# Pressure exponent of the oxidation time of silicon: the correction to Henry's law

## Problem

A planar oxide grows on bare silicon in pure dry oxygen at constant pressure $p$ and temperature $T$. Let $t$ be the time needed to reach the thickness $x$. Let $C^*$ be the concentration of O$_2$ dissolved in the oxide at its outer surface, in equilibrium with the gas. The apparent pressure exponent is defined at fixed thickness and temperature by

$$m=-\left(\frac{\partial\ln t}{\partial\ln p}\right)_{x,T}.$$

Three premises are made.

- **P1.** Growth follows the linear–parabolic law $x^2+Ax=Bt$ from $x=0$ at $t=0$, with $A$ and $B$ constant during a run.
- **P2.** The parabolic constant is $B=2DC^*/N$ and the linear constant is $B/A=\kappa\,(C^*)^n$, with $0<n<1$. Here $D$ is the diffusivity of the oxidant, $N$ is the amount of O$_2$ consumed per volume of oxide and $\kappa$ is a rate coefficient. The quantities $D$, $N$, $\kappa$ and $n$ are independent of pressure.
- **P3.** Henry's law holds in terms of pressure: $C^*=Kp$, where $K$ is a function of temperature.

**(a)** Find $m$ and show where P3 enters.

**(b)** Drop P3 and find $C^*(p)$ from the equilibrium between a real gas and a dilute solution.

**(c)** Derive the first correction to $m$ and bound the remainder.

**(d)** Evaluate the correction for a model of dry oxygen at 100 atm and 800 °C.

**(e)** Find the error made when $A$ is deduced from $m$ with the uncorrected formula.

## Solution

### (a) Where Henry's law enters

By P1 the time is the sum of a parabolic and a linear term:

$$t=\frac{x^2}{B}+\frac{x}{B/A}.\tag{1}$$

The parabolic term makes up the fraction

$$w=\frac{x}{x+A}$$

of the total, and the linear term makes up the fraction $1-w$. The logarithmic derivative of a sum is the mean of the logarithmic derivatives of its terms, weighted by these fractions:

$$m=w\,\frac{d\ln B}{d\ln p}+(1-w)\,\frac{d\ln(B/A)}{d\ln p}.$$

Define $s=d\ln C^*/d\ln p$ at fixed temperature. By P2 the two derivatives are $s$ and $ns$, so

$$m=s\,[\,n+(1-n)w\,]=s\,\frac{x+nA}{x+A}.\tag{2}$$

Equation (2) rests on P1 and P2. Adding P3 gives $s=1$, $B\propto p$ and $B/A\propto p^n$. With a subscript 0 marking values that follow from P3, the result is

$$\boxed{m_0=\frac{x+nA_0}{x+A_0}=n+(1-n)w_0},\qquad w_0=\frac{x}{x+A_0}.\tag{3}$$

As $x$ increases, $w_0$ rises from 0 to 1, and $m_0$ rises from $n$ for thin oxide to 1 for thick oxide.

P3 has entered in two places. It sets the prefactor $s$ to 1. It also fixes the crossover length, because P2 gives $A\propto(C^*)^{1-n}$ and hence $A_0\propto p^{1-n}$. A correction to $C^*(p)$ therefore changes both the prefactor and the weights in (2).

### (b) Solubility without P3

Describe the gas by its compressibility factor $Z=pV_m/RT$, where $V_m$ is its molar volume and $R$ is the gas constant. Its chemical potential obeys

$$\left(\frac{\partial\mu_g}{\partial p}\right)_T=V_m=\frac{ZRT}{p}.$$

Take the oxide to be an incompressible host under the hydrostatic pressure $p$. Oxygen dissolves in it as molecules, forming a dilute solution with a constant partial molar volume $v$. The chemical potential of the solute is then

$$\mu_s=\mu^\circ(T)+vp+RT\ln\frac{C^*}{C^\circ},$$

where $C^\circ$ is a fixed reference concentration. Equilibrium requires $\mu_g=\mu_s$ at each pressure. Differentiating this condition along an isotherm gives

$$\frac{ZRT}{p}=v+RT\,\frac{d\ln C^*}{dp},$$

and multiplying by $p/RT$ gives

$$s=Z-\frac{pv}{RT}.\tag{4}$$

For the gas, adopt the virial equation cut off after the term linear in pressure, $Z=1+bp/RT$, where $b$ is the second virial coefficient. Equation (4) becomes

$$s=1+\varepsilon,\qquad \varepsilon=\frac{(b-v)\,p}{RT}.\tag{5}$$

Equivalently, $d\ln(C^*/p)/dp=(b-v)/RT$. Integrate from zero pressure and identify $K$ with the limit of $C^*/p$ as $p\to0$:

$$\boxed{C^*=Kp\,e^{\varepsilon}}.\tag{6}$$

The factor $e^{\varepsilon}$ is the product of the fugacity coefficient $e^{bp/RT}$ and the Poynting factor $e^{-vp/RT}$. A positive $b$ raises the solubility above the value given by P3, and a positive $v$ lowers it. Both exponents are linear in $p$, so both belong to the first correction. Within this model P3 is recovered as $p\to0$, or at any pressure if $b=v$.

### (c) The first correction

Compare the corrected and uncorrected descriptions at the same $p$, $T$ and $x$, with the same $K$. Inserting (6) in P2 gives

$$B=B_0\,e^{\varepsilon},\qquad \frac BA=\frac{B_0}{A_0}\,e^{n\varepsilon},\qquad A=A_0\,e^{(1-n)\varepsilon}.\tag{7}$$

Equation (2) now reads

$$m=(1+\varepsilon)\,\frac{x+nA_0e^{(1-n)\varepsilon}}{x+A_0e^{(1-n)\varepsilon}}.\tag{8}$$

Its limits are $n(1+\varepsilon)$ for thin oxide and $1+\varepsilon$ for thick oxide. Their ratio is still $n$, because the prefactor cancels.

**Expansion.** Write $m=(1+\varepsilon)M(\varepsilon)$, where

$$M(\eta)=n+(1-n)\,w(\eta),\qquad w(\eta)=\frac{x}{x+A_0e^{(1-n)\eta}}.$$

Then $M(0)=m_0$. Since $dw/d\eta=-(1-n)\,w(1-w)$, the first two derivatives are

$$M'=-(1-n)^2\,w(1-w),\qquad M''=(1-n)^3\,w(1-w)(1-2w).\tag{9}$$

The coefficient of $\varepsilon$ in $m$ is $M(0)+M'(0)$. With the remainder called $\rho$,

$$\boxed{m=m_0+\varepsilon\,g+\rho,\qquad g=m_0-(1-n)^2\,w_0(1-w_0)}.\tag{10}$$

The term $m_0$ in $g$ comes from the prefactor $s$. The second term comes from the change in $A$: for positive $\varepsilon$ the crossover length grows, which moves weight toward the linear term with its smaller exponent.

**Sign and range.** Differentiating $g$ with respect to $w_0$ gives

$$\frac{dg}{dw_0}=(1-n)\,[\,1-(1-n)(1-2w_0)\,]\ \ge\ n(1-n)>0.$$

Thus $g$ rises monotonically from $n$ at $w_0=0$ to 1 at $w_0=1$. The first correction has the sign of $b-v$ at every thickness, and its magnitude lies between $n|\varepsilon|$ and $|\varepsilon|$.

**Remainder.** Subtracting the first two terms of (10) from $(1+\varepsilon)M(\varepsilon)$ leaves

$$\rho=\varepsilon\,[M(\varepsilon)-M(0)]+[M(\varepsilon)-M(0)-\varepsilon M'(0)].$$

By Taylor's theorem the first term is at most $\varepsilon^2\max|M'|$ in magnitude, and the second is at most $\tfrac12\varepsilon^2\max|M''|$. For $0\le w\le1$ we have $w(1-w)\le\tfrac14$. With $q=1-2w$ we also have $|w(1-w)(1-2w)|=|q|(1-q^2)/4$, whose maximum is $1/(6\sqrt3)$, reached at $q^2=\tfrac13$. Therefore, at every thickness,

$$|\rho|\le\varepsilon^2\left[\frac{(1-n)^2}{4}+\frac{(1-n)^3}{12\sqrt3}\right].\tag{11}$$

This bounds the difference between (8) and its first-order form.

**Growth time.** Inserting (7) in (1) gives

$$\frac{t}{t_0}=w_0\,e^{-\varepsilon}+(1-w_0)\,e^{-n\varepsilon}=1-m_0\,\varepsilon+O(\varepsilon^2).\tag{12}$$

A positive $\varepsilon$ therefore shortens the oxidation and, to first order in $\varepsilon$, raises its pressure exponent.

### (d) Size at 100 atm and 800 °C

**Model gas.** Represent oxygen by classical spherical molecules with a square-well pair potential $u(r)$. The potential is infinite for $r<\sigma$, equals $-k_B\theta$ for $\sigma<r<\lambda\sigma$ and vanishes beyond. The assumed parameters are $\sigma$ = 0.3 nm, $\lambda$ = 1.5 and $\theta$ = 100 K. With $k_B$ the Boltzmann constant and $N_A$ the Avogadro constant, the second virial coefficient is

$$b=2\pi N_A\int_0^\infty\left(1-e^{-u/k_BT}\right)r^2\,dr.$$

The core contributes $\sigma^3/3$ to the integral, and the well contributes $-(e^{\theta/T}-1)(\lambda^3-1)\sigma^3/3$. Hence

$$b=\frac{2\pi}{3}N_A\sigma^3\left[1-(\lambda^3-1)\left(e^{\theta/T}-1\right)\right].\tag{13}$$

At $T$ = 1073.15 K the factor before the bracket is 34.1 cm³/mol and the bracket is 0.768. Their product is $b$ = 26.2 cm³/mol.

**Model oxide.** The assumed parameters are $v$ = 10 cm³/mol, $n$ = 0.75 and, at the working pressure, $A_0$ = 1000 nm. The constant $B_0$ cancels from both $m$ and $t/t_0$. All the numbers below are results of this model.

**The small parameter.** The ideal molar volume is $RT/p$ = 881 cm³/mol. The gas term is $bp/RT$ = 0.0297 and the solute term is $pv/RT$ = 0.0114. Their difference is $\varepsilon$ = 0.0183.

By (7), $B$ exceeds $B_0$ by 1.85 % and $A$ exceeds $A_0$ by 0.460 %. The table lists $m_0$ from (3), the first correction from (10), $m$ from (8) and the fractional saving of time from (12).

| $x$ (nm) | $w_0$ | $m_0$ | $\varepsilon g$ | $m$ | $1-t/t_0$ (%) |
|---|---|---|---|---|---|
| thin limit | 0 | 0.7500 | 0.0138 | 0.7638 | 1.37 |
| 10 | 0.010 | 0.7525 | 0.0138 | 0.7663 | 1.37 |
| 100 | 0.091 | 0.7727 | 0.0141 | 0.7868 | 1.41 |
| 1000 | 0.500 | 0.8750 | 0.0158 | 0.8908 | 1.59 |
| 3000 | 0.750 | 0.9375 | 0.0170 | 0.9545 | 1.71 |
| thick limit | 1 | 1 | 0.0183 | 1.0183 | 1.82 |

The bound (11) is 5.5 × 10⁻⁶, less than a thousandth of the smallest first correction, $n\varepsilon$.

For $\varepsilon>0$ and $n(1+\varepsilon)<1$, the corrected exponent crosses 1 at a finite thickness, whereas (3) stays below 1. Setting $(1+\varepsilon)(x+nA)=x+A$ gives

$$x_c=A\,\frac{1-n(1+\varepsilon)}{\varepsilon}.\tag{14}$$

In the model this is $x_c$ = 12.9 $A_0$.

**Dependence on the assumed volume.** With $v=0$ the gas term acts alone and $\varepsilon$ = 0.0297. With an assumed $v$ = 40 cm³/mol instead, $\varepsilon$ = -0.0157, and the thin-oxide exponent falls below $n$ to 0.7382. The correction changes sign at $v=b$, so the equation of state of the gas does not by itself fix the sign.

The corrected exponent lies above the Henry's-law curve at every thickness for $v$ = 10 cm³/mol and crosses 1 at $x_c$, whereas for $v$ = 40 cm³/mol it lies below that curve throughout. The figure plots $m$ from (8) and $m_0$ from (3) against $x$ at 100 atm and 800 °C, with $b$ = 26.2 cm³/mol, $n$ = 0.75 and $A_0$ = 1000 nm.

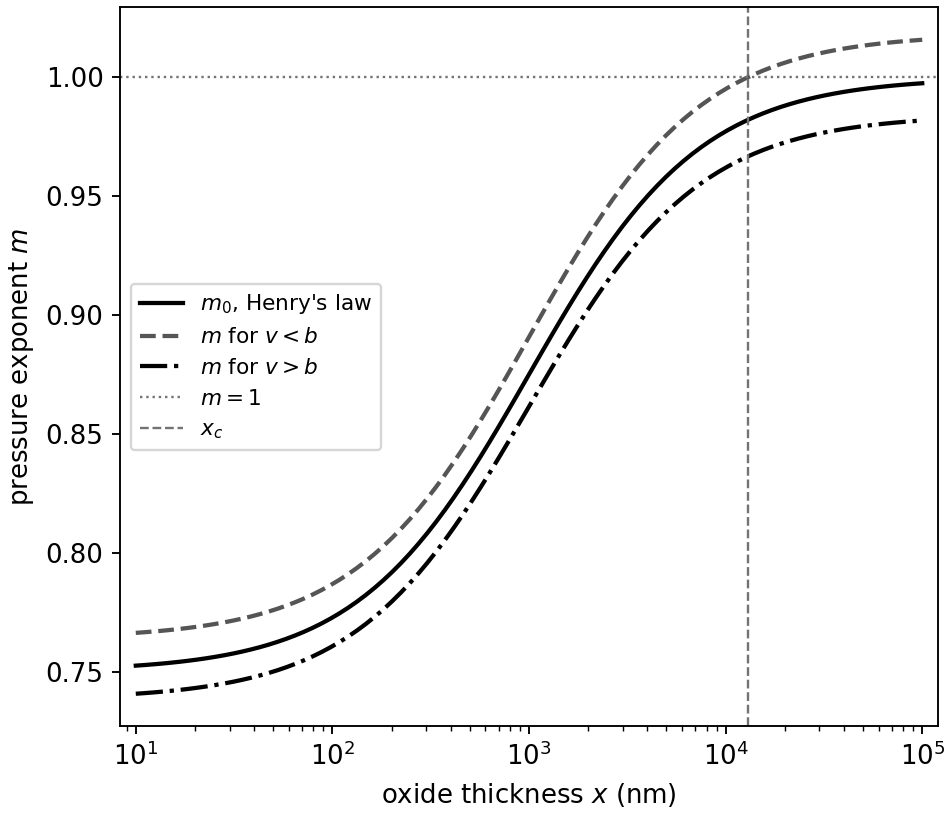

### (e) Error in a deduced crossover length

Suppose that $n$ is known and that $m$ is given at one thickness, with $n<m<1$. Solving the uncorrected relation (3) for the crossover length gives the apparent value

$$A_{\rm app}=x\,\frac{1-m}{m-n}.\tag{15}$$

If $\varepsilon$ were absent from the prefactor of (8), this inversion would return the actual $A$. The prefactor adds $\varepsilon m_0$ to $m$ at first order. From (15), at $m=m_0$,

$$\frac{\partial\ln A_{\rm app}}{\partial m}=-\frac{1}{1-m_0}-\frac{1}{m_0-n}=-\frac{1}{(1-n)\,w_0(1-w_0)}.$$

Multiplying by $\varepsilon m_0$ gives

$$\ln\frac{A_{\rm app}}{A}=-G\varepsilon+O(\varepsilon^2),\qquad G=\frac{1}{1-n}\left(1+n+\frac{x}{A_0}+\frac{nA_0}{x}\right).\tag{16}$$

The inequality of arithmetic and geometric means gives $x/A_0+nA_0/x\ge2\sqrt n$, with equality at $x=\sqrt n\,A_0$. The amplification factor therefore obeys

$$G\ge\frac{1+\sqrt n}{1-\sqrt n},$$

and this lower bound is 13.9 for the assumed $n$.

At $x=A_0$, with the model oxide of (d), $G$ = 14 and $-G\varepsilon$ = −0.257. Using (8) and (15) without expansion gives $\ln(A_{\rm app}/A)$ = −0.258, with $A_{\rm app}$ = 776 nm against $A$ = 1005 nm.

### Answer

Under P1 and P2, for a gas with $Z=1+bp/RT$ in equilibrium with a dilute solution of constant $v$ in an incompressible oxide,

$$m=\left[1+\frac{(b-v)p}{RT}\right]\frac{x+nA}{x+A},$$

where $A$ is the crossover length at the working pressure. For the model at 100 atm and 800 °C, dropping P3 raises the exponent by 0.0138 for thin oxide and by 0.0183 for thick oxide, which is 1.83 % in both limits. At $x=A_0$ the exponent rises by 1.80 %, and a crossover length deduced there with the uncorrected formula is too small by 22.7 %.